APPENDIX: DISSOLUTION TIME OF A THIN GeO₂ FILM IN STILL WATER

Model and data

A flat thermal GeO₂ film of thickness d = 20 nm lies under still water at 25 °C. The water fills x > 0, is infinitely deep and contains no dissolved GeO₂ at t = 0. Dissolved GeO₂, counted in formula units per volume, has the concentration c(x,t) and diffuses along x with a constant coefficient D. The surface is held at x = 0 in the diffusion problem while the film thins.

The surface reaction, with its reverse step, supplies the flux

J(t) = k [c_s − c(0,t)],   (1)

where c_s is the solubility and k a rate constant with the dimension of a velocity. The film has the formula density N and is gone when the flux, integrated over time, equals N d.

All four material parameters are assumed: N = 2 × 10²² cm⁻³, c_s = 2.5 × 10¹⁹ cm⁻³, D = 10⁻⁹ m²/s and k = 10⁻⁶ m/s. The times below are therefore those of the model film.

Wrong attempt (its result is false for this film)

The film is taken to keep the adjacent water saturated:

c(0,t) = c_s for all t > 0.   (2)

The diffusion equation then gives c = c_s erfc[x/(2√(Dt))], where erfc is the complementary error function. The flux into the water is −D ∂c/∂x at x = 0:

J = c_s √(D/(πt)).   (3)

Integration from 0 to t gives the dissolved amount 2c_s √(Dt/π). Setting it equal to N d yields

t_w = πN²d²/(4Dc_s²).   (4)

For the film above, t_w = 0.201 s.

The symptom

A concentration cannot be negative, so equation (1) limits the flux to J ≤ k c_s. Removing N d formula units per area therefore takes at least

t_min = N d/(k c_s) = 16 s.   (5)

The time t_w lies below this bound. Moreover, the flux (3) exceeds k c_s at all times before D/(πk²) = 318 s. The wrong attempt thus demands more than the reaction can deliver during the whole of its predicted dissolution.

The faulty line

The fault is line (2). Inserted in (1), it makes the reaction flux zero, whereas (3) requires a positive flux. Lines (3) and (4) follow correctly from (2), but for finite k the surface concentration has to be found from the balance of reaction and diffusion.

Mended derivation

Line (2) is replaced by the balance

−D ∂c/∂x = k (c_s − c) at x = 0.   (6)

Let a hat denote the Laplace transform in time, with variable p. The solution that vanishes at great depth is ĉ = A exp(−x√(p/D)). Equation (6) becomes √(pD) A = k(c_s/p − A), hence

A = k c_s/[p(k + √(pD))].

The transformed flux is

Ĵ = √(pD) A = k c_s/[√p (√p + k/√D)].

Its inverse transform is

J = k c_s exp(τ) erfc(√τ), with τ = k²t/D.   (7)

Define

G(τ) = exp(τ) erfc(√τ) − 1 + 2√(τ/π).

Since G(0) = 0 and dG/dτ = exp(τ) erfc(√τ), the amount dissolved by time t is (D c_s/k) G(τ). The film vanishes when

G(τ) = k N d/(D c_s).   (8)

The derivative of G is positive and G grows without bound, so (8) has one solution for each thickness.

Two limits follow:

• Thin film, k N d/(D c_s) → 0: G approaches τ, and t approaches N d/(k c_s). The time is linear in d and set by the reaction.

• Thick film, k N d/(D c_s) → ∞: G approaches 2√(τ/π), and t approaches πN²d²/(4Dc_s²). The time is quadratic in d and set by diffusion, as in (4).

The two limiting times are equal at the thickness 4Dc_s/(πkN) = 1590 nm. The film considered here is thinner than this.

For it, the right side of (8) is 0.0160, and the root is τ = 0.0176. The dissolution time is

t = τD/k² = 17.6 s.

This exceeds the bound (5), as it must. From (1) and (7), the surface concentration at the end is c_s[1 − exp(τ) erfc(√τ)], which is 13.4 % of the solubility. The adjacent water does not reach saturation before the film is gone.

Film thickness d is varied in the plot of the dissolution time, with N = 2 × 10²² cm⁻³, c_s = 2.5 × 10¹⁹ cm⁻³, D = 10⁻⁹ m²/s and k = 10⁻⁶ m/s held fixed. The solution of (8) follows the reaction limit for thin films and approaches the diffusion limit for thick ones. It lies above both limiting times, most visibly around the thickness where they are equal.

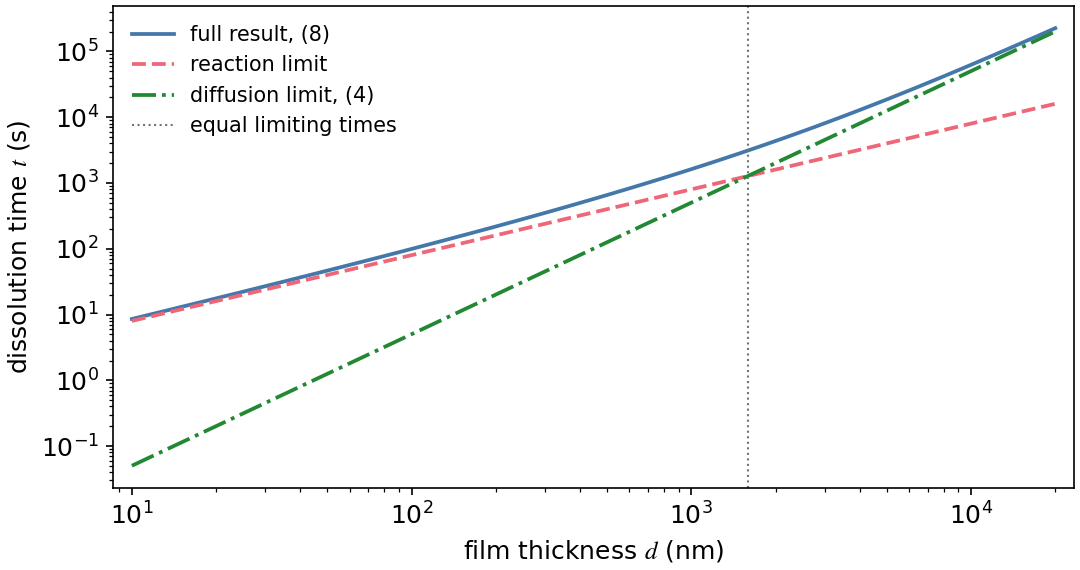

Size of the error

The correct model time is 87.6 times the wrong one. In the thin-film limit this ratio becomes

t/t_w → 4Dc_s/(πkNd),

so the error grows as 1/d when the film is made thinner.

If the film were taken out of the water after t_w = 0.201 s, the thickness removed would be (D c_s/(kN)) G(k²t_w/D) = 0.249 nm. Of the original 20 nm, 19.8 nm would remain.